# How do I invert $Z(\beta)$ to get $g(E)$, and how large is the error?

The canonical partition function is the Laplace transform of the density of states,

$$Z(\beta)=\int g(E)\,e^{-\beta E}\,dE .$$

I would like to go backwards and derive

$$g(E)\approx\frac{Z(b)\,e^{bE}}{\sqrt{2\pi kT^2C}},$$

where $b=1/kT$ is chosen so that the mean energy equals $E$, and $C$ is the heat capacity at that temperature. Why this particular $b$? Where does the square root come from, and is the relative error of order $k/C$?

I also want to check the formula on $N$ spin-1/2 centres, where the number of states is a binomial coefficient. Two things puzzle me there. The binomial coefficient is a pure number, while $g$ is a number per unit energy. And $C$ vanishes when half the spins are flipped, so $k/C$ diverges. How does this fit together?

## Answer

Problems 1 to 6 derive the formula with its first correction, and Problems 7 to 9 apply it to the spins.

**Premises and conventions.** The system consists of $N$ identical, independent, distinguishable units, so that $Z(\beta)=z(\beta)^N$. Volume and external fields are fixed, the energy levels do not depend on temperature, and $k$ is Boltzmann's constant. The one-unit partition function $z$ converges on an open interval of real $\beta$. It is therefore analytic in the vertical strip of the complex plane over that interval, and $b$ denotes a point of the interval. The spectrum of a unit is of one of two kinds.

- **Continuous.** The unit has a density of states, and $|z(b+iy)|^{m_0}$ is integrable over real $y$ for some positive integer $m_0$. We take $N\ge m_0$.
- **Lattice.** The levels of the unit are integer multiples of a spacing $\varepsilon$. One level is zero, and the integers have greatest common divisor 1. The system has $\Omega_n$ states at the energy $E=n\varepsilon$, and $Z=\sum_n\Omega_ne^{-\beta n\varepsilon}$. At these energies we define $g(E)=\Omega_n/\varepsilon$.

"Large $N$" means $N\to\infty$ at fixed $E/N$, where $E/N$ is a value that the canonical mean energy per unit takes inside the interval of convergence. The relative error of an approximation $g_0$ is defined as $g/g_0-1$.

### Problem 1. The inversion integral

*Express $g(E)$ as an integral of $Z$ along a vertical line, for both kinds of spectrum.*

**Solution.** Put $\beta=b+iy$. For a continuous spectrum,

$$Z(b+iy)=\int\left[g(E)e^{-bE}\right]e^{-iyE}\,dE$$

is the Fourier transform of $g(E)e^{-bE}$. It is integrable in $y$ by premise, so Fourier's inversion theorem gives the Bromwich integral

$$g(E)=\frac1{2\pi i}\int_{b-i\infty}^{b+i\infty}Z(\beta)\,e^{\beta E}\,d\beta .$$

For a lattice spectrum, $Z(b+iy)$ is a Fourier series in $y$ with period $2\pi/\varepsilon$. The integral of $e^{iy(n-n')\varepsilon}$ over one period is $2\pi/\varepsilon$ for $n'=n$ and zero for other integers $n'$. Hence

$$\Omega_n=\frac{\varepsilon}{2\pi}\int_{-\pi/\varepsilon}^{\pi/\varepsilon}Z(b+iy)\,e^{(b+iy)n\varepsilon}\,dy .$$

Both cases are contained in

$$g(E)=\frac{Z(b)e^{bE}}{2\pi}\int_{-Y}^{Y}\varphi(y)\,dy,\qquad \varphi(y)=\frac{Z(b+iy)}{Z(b)}\,e^{iyE},\tag{1}$$

with $Y=\infty$ for a continuous spectrum and $Y=\pi/\varepsilon$ for a lattice. Equation (1) holds for every $b$ in the interval of convergence, so we are free to choose $b$.

### Problem 2. The saddle point

*Find the real $b$ at which $\Phi(\beta)=\ln Z(\beta)+\beta E$ is stationary. Show that it is unique, and expand $\ln\varphi$ there.*

**Solution.** Define the cumulants of the canonical energy distribution by

$$\kappa_j=\left(-\frac{d}{d\beta}\right)^{j}\ln Z\,\bigg|_{\beta=b}.$$

Differentiating the integral or sum for $Z$ shows that $\kappa_1=U(b)$ is the mean energy and that $\kappa_2$ is its variance. The variance is positive because a unit has more than one energy.

On the real axis $\Phi'=E-U$ and $\Phi''=\kappa_2$. The stationary point therefore obeys

$$U(b)=E.\tag{2}$$

Since $dU/d\beta=-\kappa_2<0$, the mean energy decreases strictly and (2) has at most one root. The premise on $E/N$ guarantees that it has one. As $U/N$ is a function of $b$ alone, the root does not change with $N$ at fixed $E/N$, and every $\kappa_j$ is proportional to $N$.

Taylor's theorem in the vertical direction gives

$$\ln\varphi(y)=iy\,(E-\kappa_1)+\sum_{j\ge2}\frac{\kappa_j(-iy)^j}{j!}.$$

The choice (2) removes the linear term and leaves

$$\ln\varphi(y)=-\frac{\kappa_2y^2}{2}+\frac{i\kappa_3y^3}{6}+\frac{\kappa_4y^4}{24}+\cdots\tag{3}$$

Thus $b$ is a minimum of $Ze^{\beta E}$ along the real axis and a maximum of its modulus along the vertical line: it is a saddle point. The phase of the integrand is stationary there as well.

For $b\ne0$ put $T=1/kb$ and $C=dU/dT$. Then $-d/d\beta=kT^2\,d/dT$, and

$$\kappa_2=kT^2C.\tag{4}$$

Formulas written with $T$ and $C$ require $b\neq0$. Those written with cumulants hold at $b=0$ too, if that point lies in the interval of convergence.

### Problem 3. The neighbourhood of the saddle dominates

*Show that the part of the integral (1) outside a fixed neighbourhood of $y=0$ decreases exponentially with $N$.*

**Solution.** The odd terms of (3) are imaginary, so $\ln|\varphi|=-\kappa_2y^2/2+N\,O(y^4)$. Because $\kappa_2\propto N$, there is a $y_0>0$, independent of $N$, such that

$$|\varphi(y)|\le e^{-\kappa_2y^2/4}\qquad\text{for }|y|\le y_0.\tag{5}$$

For the rest of the line write

$$|\varphi(y)|=\left|\frac{z(b+iy)}{z(b)}\right|^N=\left|\langle e^{-iyu}\rangle\right|^N,$$

where $u$ is the energy of one unit and the brackets denote its canonical average. An average of numbers on the unit circle has modulus below 1 unless they all coincide.

For a continuous spectrum they do not coincide at any $y\ne0$, and the average tends to zero as $|y|\to\infty$ by the Riemann–Lebesgue lemma. For a lattice, coincidence requires $e^{-iyu}=1$ for every level, since $u=0$ is one of them. With greatest common divisor 1, this makes $y\varepsilon$ a multiple of $2\pi$, and no such point lies in $0<|y|\le\pi/\varepsilon$.

In both cases continuity gives a number $\rho<1$ with $|\langle e^{-iyu}\rangle|\le\rho$ for $y_0\le|y|\le Y$. The outer part of $\int|\varphi|\,dy$ is then at most

$$\frac{2\pi}{\varepsilon}\,\rho^N\quad\text{(lattice)},\qquad \rho^{N-m_0}\int_{-\infty}^{\infty}\left|\langle e^{-iyu}\rangle\right|^{m_0}dy\quad\text{(continuous)}.$$

Both bounds fall faster than any power of $1/N$.

### Problem 4. The leading term

*Evaluate (1) to leading order at large $N$.*

**Solution.** Introduce the scaled variable and the scaled cumulants

$$t=y\sqrt{\kappa_2},\qquad \lambda_j=\frac{\kappa_j}{\kappa_2^{\,j/2}}\propto N^{1-j/2}.$$

Equation (3) becomes

$$\varphi=\exp\left(-\frac{t^2}{2}+\frac{i\lambda_3t^3}{6}+\frac{\lambda_4t^4}{24}+\cdots\right).\tag{6}$$

At fixed $t$, all terms after the first vanish as $N\to\infty$, and the limits $t=\pm y_0\sqrt{\kappa_2}$ move out to infinity. The bound (5) supplies the integrable majorant $e^{-t^2/4}$, so dominated convergence applies. With the outer part removed by Problem 3,

$$\frac1{2\pi}\int\varphi\,dy\simeq\frac{1}{2\pi\sqrt{\kappa_2}}\int_{-\infty}^{\infty}e^{-t^2/2}\,dt=\frac1{\sqrt{2\pi\kappa_2}}.$$

Inserting this in (1) and using (4) gives $g/g_0\to1$, where

$$g_0(E)=\frac{Z(b)\,e^{bE}}{\sqrt{2\pi\kappa_2}}=\frac{Z(b)\,e^{bE}}{\sqrt{2\pi kT^2C}},\qquad U(b)=E.\tag{7}$$

The combination $g(E)e^{-bE}/Z(b)$ is the canonical probability per unit energy. Equation (7) therefore states that this probability, taken at the mean energy, approaches the peak height of a normalised Gaussian of variance $kT^2C$. That peak height is the origin of the square root.

### Problem 5. The first correction

*Find the relative error of (7) to order $1/N$, and the order of what remains.*

**Solution.** In (6), $\lambda_3$ is of order $N^{-1/2}$ and $\lambda_4$ is of order $N^{-1}$. The square of the cubic term is thus of the same order as the quartic term, and both have to be kept:

$$\varphi=e^{-t^2/2}\left[1+\frac{i\lambda_3t^3}{6}+\left(\frac{\lambda_4t^4}{24}-\frac{\lambda_3^2t^6}{72}\right)+\cdots\right].$$

Under the bounds of Problem 3, Laplace's method allows this asymptotic series to be integrated term by term over the whole $t$ axis.

A product of factors $\lambda_jt^j$ carries $t$ to the power $\sum j$ and $N$ to the power $\sum(1-j/2)$. Half-integer powers of $N$ therefore go with odd powers of $t$, whose Gaussian integrals vanish. The orders $N^{-1/2}$ and $N^{-3/2}$ drop out.

With the normalised weight $e^{-t^2/2}/\sqrt{2\pi}$, the mean of $t^4$ is 3 and the mean of $t^6$ is 15. The term of order $1/N$ is then $3\lambda_4/24-15\lambda_3^2/72$, and

$$\boxed{\,g(E)=\frac{Z(b)\,e^{bE}}{\sqrt{2\pi\kappa_2}}\left[1+\delta+O(N^{-2})\right],\qquad \delta=\frac{\kappa_4}{8\kappa_2^2}-\frac{5\kappa_3^2}{24\kappa_2^3}\,}\tag{8}$$

For a lattice spectrum, the logarithm of (8) relates the microcanonical entropy $k\ln\Omega_n$ to the canonical entropy $S_{\rm can}=k[\ln Z(b)+bE]$:

$$\ln\Omega_n=\frac{S_{\rm can}}{k}-\frac12\ln\frac{2\pi\kappa_2}{\varepsilon^2}+\delta+O(N^{-2}).\tag{9}$$

The three terms are of order $N$, $\ln N$ and $1/N$, so the two entropies per unit agree in the limit of large $N$.

### Problem 6. The error in terms of the heat capacity

*Write $\delta$ in terms of $C(T)$. Check the result on units with a constant density of states $1/\varepsilon_0$ at positive energies.*

**Solution.** Each cumulant follows from the preceding one by applying $kT^2\,d/dT$. Starting from (4), with primes for derivatives with respect to $T$,

$$\kappa_3=k^2T^3\,(2C+TC'),\qquad \kappa_4=k^3T^4\,(6C+6TC'+T^2C'').$$

Define $c_1=TC'/C$ and $c_2=T^2C''/C$, which are independent of $N$. Then

$$\frac{\kappa_4}{\kappa_2^2}=\frac kC\,(6+6c_1+c_2),\qquad \frac{\kappa_3^2}{\kappa_2^3}=\frac kC\,(2+c_1)^2,$$

and (8) gives

$$\delta=-\frac{k}{24\,C}\left(2+2c_1+5c_1^2-3c_2\right).\tag{10}$$

This is the sense in which the error is of order $k/C$: it equals $k/C$ times a coefficient that depends on temperature but not on $N$. For a constant heat capacity, $\delta=-k/(12C)$.

For the check, $z=1/(\beta\varepsilon_0)$, which satisfies the integrability premise with $m_0=2$. Here $U=N/\beta$, so $b=N/E$, $C=Nk$ and $\kappa_2=E^2/N$. Equation (7) gives

$$g_0=\frac{E^{N-1}}{\varepsilon_0^N}\,\frac{e^N}{\sqrt{2\pi}\,N^{N-1/2}}.$$

By Euler's gamma integral, the function whose Laplace transform is $(\beta\varepsilon_0)^{-N}$ is $g=E^{N-1}/[\varepsilon_0^N(N-1)!]$. To compare the two, use Stirling's theorem for integers $m\ge1$:

$$m!=\sqrt{2\pi}\,m^{m+1/2}e^{-m+R_m},\qquad \frac1{12m}-\frac1{360m^3}<R_m<\frac1{12m}.\tag{11}$$

It yields

$$\frac{g}{g_0}=e^{-R_N}=1-\frac1{12N}+O(N^{-2}),$$

in agreement with (10) for $C=Nk$.

### Problem 7. The saddle for $N$ spin-1/2 centres

*Take $N$ fixed, non-interacting spin-1/2 centres in a magnetic field. Find the saddle-point estimate of the number of states with $n$ centres in the upper level, and its correction $\delta$.*

**Solution.** A field $B$ splits the two levels of each centre by $\varepsilon=g_s\mu_BB$, where $g_s$ is the g-factor and $\mu_B$ the Bohr magneton. Measure energies from the lower level. The spectrum is then a lattice of spacing $\varepsilon$, with

$$Z(\beta)=\left(1+e^{-\beta\varepsilon}\right)^N,\qquad E=n\varepsilon .$$

This finite sum converges for all real $\beta$, including zero and negative values.

Let $p=1/(e^{b\varepsilon}+1)$ be the occupation probability of the upper level and $q=1-p$. Then $U=N\varepsilon p$, and (2) gives

$$p=\frac nN,\qquad b\varepsilon=\ln\frac qp .$$

A finite saddle exists for $1\le n\le N-1$. It lies at positive $b$ for $n<N/2$, at zero for $n=N/2$, and at negative $b$ for $n>N/2$.

Since $-dp/db=\varepsilon pq$, each cumulant follows from the preceding one by applying $\varepsilon pq\,d/dp$. With $(q-p)^2=1-4pq$,

$$\kappa_2=N\varepsilon^2pq,\qquad \kappa_3=N\varepsilon^3pq\,(q-p),\qquad \kappa_4=N\varepsilon^4pq\,(1-6pq).$$

At the saddle $Z(b)=q^{-N}$ and $e^{bE}=(q/p)^n$. The estimate of the number of states is $\Omega^{(0)}=\varepsilon g_0$, and the factor $\varepsilon$ cancels against the one in $\sqrt{\kappa_2}$:

$$\Omega^{(0)}=\frac{1}{p^{\,n}\,q^{\,N-n}\,\sqrt{2\pi Npq}}.\tag{12}$$

This is a pure number, as a count of states has to be. The correction from (8) is

$$\delta=\frac{1-6pq}{8Npq}-\frac{5\,(1-4pq)}{24Npq}=-\frac{1-pq}{12\,Npq}.\tag{13}$$

### Problem 8. Comparison with the binomial coefficient

*Compare (12) and (13) with the direct count. Decide what controls the error at $n=N/2$ and at $n=1$.*

**Solution.** Choosing which $n$ centres are in the upper level gives $\Omega_n=N!/[n!\,(N-n)!]$. Insert (11) for the three factorials. The factors $e^{-m}$ cancel, and the powers combine to (12):

$$\Omega_n=\sqrt{\frac{N}{2\pi n(N-n)}}\;\frac{N^N}{n^n(N-n)^{N-n}}\;e^{R_N-R_n-R_{N-n}}=\Omega^{(0)}\,e^{R_N-R_n-R_{N-n}}.$$

Because $1/n+1/(N-n)=1/(Npq)$, the leading parts of the three remainders add up to

$$\frac1{12}\left(\frac1N-\frac1n-\frac1{N-n}\right)=-\frac{1-pq}{12\,Npq},$$

which is the $\delta$ obtained from the cumulants. The inequalities in (11) bound what is left:

$$-\frac1{360N^3}<\ln\frac{\Omega_n}{\Omega^{(0)}}-\delta<\frac1{360}\left(\frac1{n^3}+\frac1{(N-n)^3}\right).$$

At fixed $p$ it follows that $\Omega_n/\Omega^{(0)}=1+\delta+\delta^2/2+O(N^{-3})$, which confirms the order of the remainder in (8).

From (4), the heat capacity is $C=Nk\,(b\varepsilon)^2pq$. For $b\ne0$, equation (13) can thus be written

$$\delta=-\frac kC\,\frac{(b\varepsilon)^2\,(1-pq)}{12}.$$

**At $n=N/2$** the saddle is at $b=0$ and $C$ vanishes. As $b\to0$, the coefficient of $k/C$ vanishes at the same rate as $C$, and the product $kT^2C$ tends to the finite variance $N\varepsilon^2/4$. The cumulant form gives

$$\binom{N}{N/2}=2^N\sqrt{\frac{2}{\pi N}}\left[1-\frac1{4N}+O(N^{-2})\right].$$

The divergence of $k/C$ therefore does not carry over to the error.

**At $n=1$** we have $\Omega_1=N$ and $q=1-1/N$, so (12) gives

$$\frac{\Omega_1}{\Omega^{(0)}}=\sqrt{2\pi}\left(1-\frac1N\right)^{N-1/2}\longrightarrow\frac{\sqrt{2\pi}}{e}.$$

The limit is 0.9221, so an error survives as $N\to\infty$, although $C/k=q\ln^2(N-1)$ grows without bound. This sequence holds $E$ fixed instead of $E/N$, and so it lies outside the premise of (8).

Both cases are described by one parameter. Since $3/4\le1-pq<1$, the size of $\delta$ lies between $1/(16Npq)$ and $1/(12Npq)$. The small quantity for the spins is $1/(Npq)=\varepsilon^2/\kappa_2$, the squared ratio of the level spacing to the width of the canonical energy distribution.

### Problem 9. Spin centres in a model gate oxide

*A model gate oxide contains an assumed number $N$ = 100 of non-interacting spin-1/2 defect centres, with an assumed g-factor $g_s$ = 2, in a field of 1 T. Compare the saddle-point estimate with the binomial coefficient, examine the dependence on $N$, and find the entropy at $n$ = 10.*

**Solution.** The model's level spacing is $\varepsilon$ = 0.116 meV, or $\varepsilon/k$ = 1.34 K. The saddle temperature is $T=\varepsilon/[k\ln(q/p)]$. The field sets this temperature scale and drops out of (12) and (13).

Write $\eta=\Omega_n/\Omega^{(0)}-1$ for the relative error of the leading term, so that $\eta-\delta$ is the remainder after the correction.

| $n$ | $T$ (K) | $C/k$ | $\binom Nn$ | $\Omega^{(0)}$ | $\eta$ | $\delta$ | $\eta-\delta$ |
|---|---|---|---|---|---|---|---|
| 1 | 0.292 | 20.9 | 100 | 108.4 | −0.07787 | −0.08334 | 0.0055 |
| 3 | 0.386 | 35.2 | 1.617 × 10⁵ | 1.662 × 10⁵ | −0.02732 | −0.02780 | 4.8 × 10⁻⁴ |
| 10 | 0.611 | 43.5 | 1.731 × 10¹³ | 1.746 × 10¹³ | −0.008388 | −0.008426 | 3.8 × 10⁻⁵ |
| 30 | 1.59 | 15.1 | 2.937 × 10²⁵ | 2.946 × 10²⁵ | −0.003130 | −0.003135 | 5.0 × 10⁻⁶ |
| 50 | $\infty$ | 0 | 1.009 × 10²⁹ | 1.011 × 10²⁹ | −0.002497 | −0.002500 | 3.2 × 10⁻⁶ |

Replacing $n$ by $N-n$ exchanges $p$ and $q$. This reverses the sign of $b$ and leaves $C$, $\Omega_n$, $\Omega^{(0)}$ and $\delta$ unchanged, so the table also covers the corresponding states of negative temperature.

In every row the leading term overestimates the count, and the remainder is less than a tenth of the error in size. The row $n$ = 1 has both a larger heat capacity and a larger error than the row $n$ = 30. The value of $k/C$ without its coefficient therefore does not rank the errors at different temperatures.

The size of the relative error, $|\eta|$, is plotted against $n<N/2$ for $N$ = 100, together with $|\delta|$, the remainder $|\eta-\delta|$ and $k/C$; the gamma function continues the binomial coefficient between the integers. The error follows $|\delta|$ closely and falls steadily towards about $1/(4N)$ = 0.0025, with the remainder far below it. In contrast, $k/C$ passes through a minimum and then diverges as $n$ approaches $N/2$.

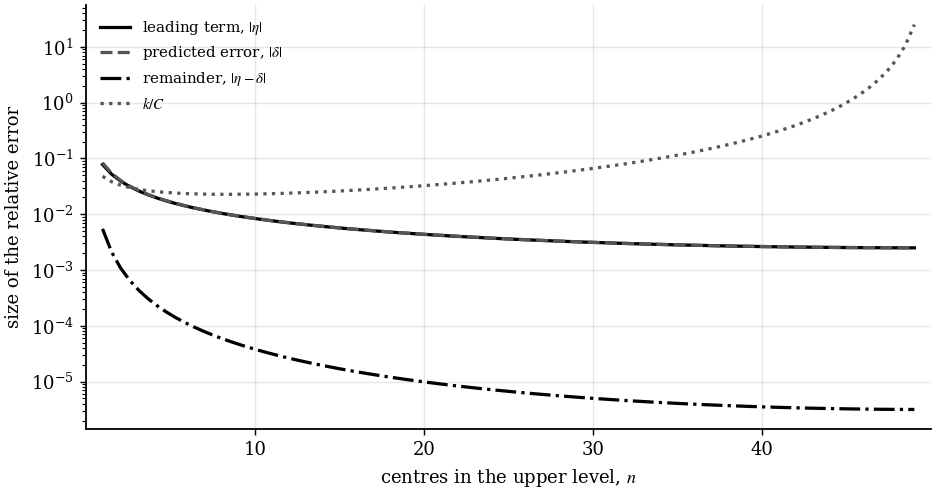

Now enlarge the model to an assumed 1000 centres at the fixed fraction $p$ = 0.10. Compared with the row $n$ = 10, the error falls by a factor of 9.96 and the remainder by a factor of 107. Pure $N^{-1}$ and $N^{-2}$ laws, the orders found in (8), give factors of 10 and 100.

For the entropy at $N$ = 100 and $n$ = 10, the first term of (9) is $S_{\rm can}/k=-n\ln p-(N-n)\ln q$ = 32.5083. The Gaussian width subtracts $\tfrac12\ln(2\pi Npq)$ = 2.0176, and the third and fourth cumulants add $\delta$ = -0.0084. The saddle-point inversion thus gives $\ln\Omega_n$ = 30.4823, and the direct count gives $\ln\binom Nn$ = 30.4823. Before rounding, the two differ by 2.8 × 10⁻⁶.